A higher barrier is often expected to hold a carrier more tightly. In this core-shell quantum dot, modelled with effective masses and parabolic bands, the electron faces nearly twice the hole's barrier, yet it spreads further into the shell.

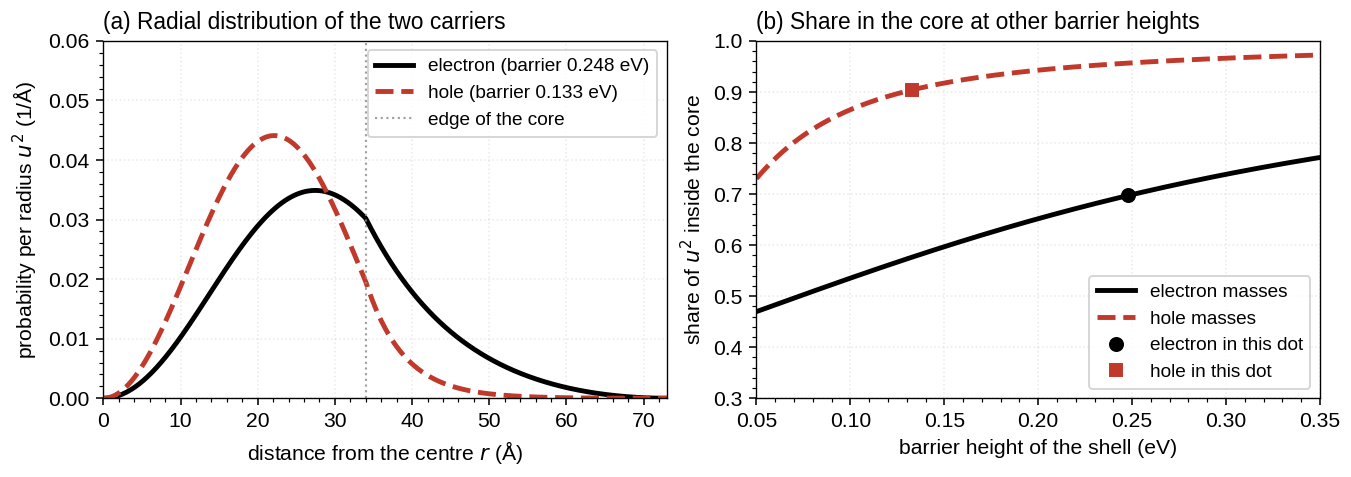

Panel (a) plots probability against distance from the centre. The hole (red, dashed) forms the taller, narrower hump, peaking near 22 Å. The electron (black, solid) peaks near 27 Å, bends sharply at the dotted core edge at 34 Å, and trails towards the outer wall at 73 Å. The hole has almost vanished by 55 Å.

Panel (b) plots the share inside the core against barrier height. Both curves rise: the electron's steadily, the hole's steeply and then flattening. The hole's curve lies above throughout. Even its left end, at 0.05 eV, is slightly higher than the black dot marking the actual electron at 0.248 eV.

So a hole behind a fivefold lower barrier would still be better confined, and the reason is mass. In the shell the electron is five times lighter (0.093 against 0.469 free-electron masses), which alone stretches its tail by $\sqrt{5}\approx 2.2$. Its lightness in the core also raises its level to 0.186 eV, leaving only 0.062 eV below the barrier top; the hole keeps 0.084 eV.